Push charge from one capacitor plate to the other and the stored energy is quadratic in the charge moved, so it is positive in either direction. The same form appears as a numerical error when Kohn-Sham orbitals are propagated by Crank-Nicolson steps with the Hamiltonian $H$ frozen at the old density. If a step changes the grid populations by $\Delta N$, the total energy changes by

$$\Delta E=\tfrac12\,\Delta N\cdot K\,\Delta N,$$

where the matrix $K$ holds the electron interaction.

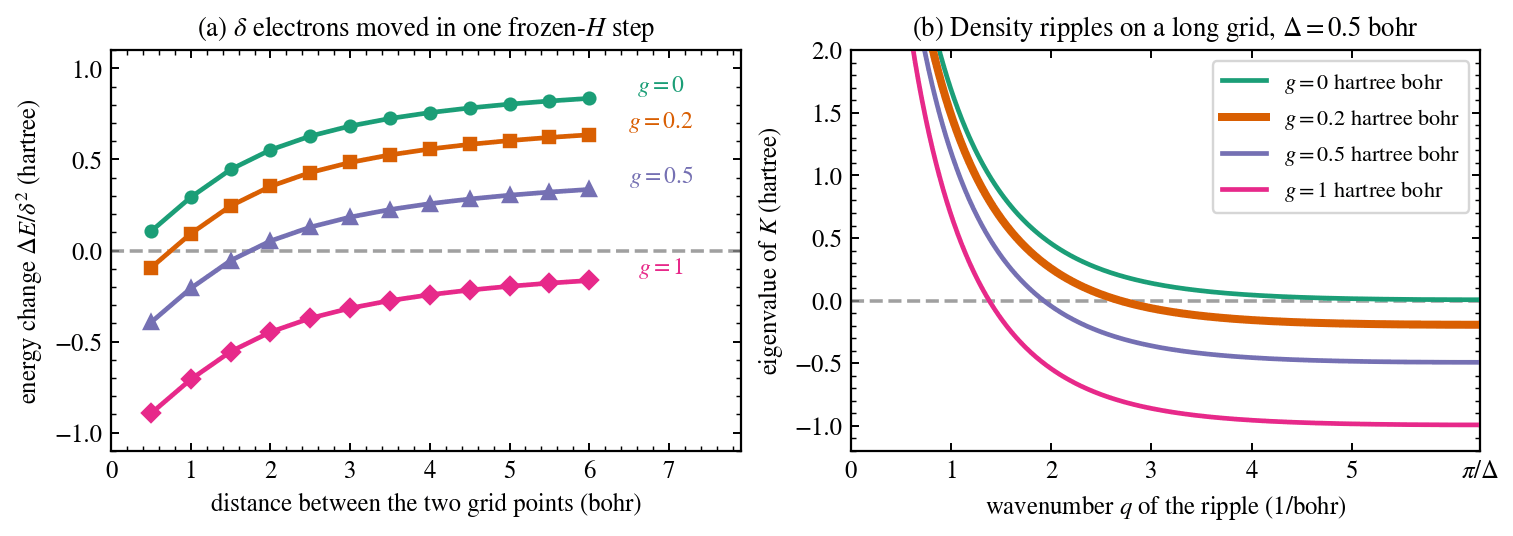

The teal curves are the capacitor case: a one-dimensional model with softened Coulomb repulsion only. In (a), the energy rises as the two points move apart, like that of a charged capacitor whose plates are separated. In (b), every ripple costs energy, long ones most.

A local exchange energy of strength $g$, quadratic in the density, keeps these shapes but lowers each curve rigidly. It acts within single grid points, so the shift is the same for every distance and every wavenumber. The capacitor's guarantee of a positive sign is lost, first for short ripples.

How many independent density patterns on a 31-point grid now lower the energy? Such a grid has 31 patterns, spread roughly evenly in $q$ from 0 to $\pi/\Delta=6.28$ per bohr. The share with negative eigenvalues is therefore the share of the axis to the right of the zero crossing. For $g=0.5$ the crossing lies near 1.9, which gives

$$31\times\frac{6.28-1.9}{6.28}\approx 22.$$

Do the same for the thick orange curve. Diagonalising $K$ on the 31 points gives 17, and your estimate should come within about one of it, although the short grid has ends and the curve assumes none.

Those patterns are the majority, yet in a 5000-step run with $g=0.2$, started by a kick, the energy fell in only 655 steps. In most steps, the density change drew more from the tall left part of the orange curve than from its shallow negative floor.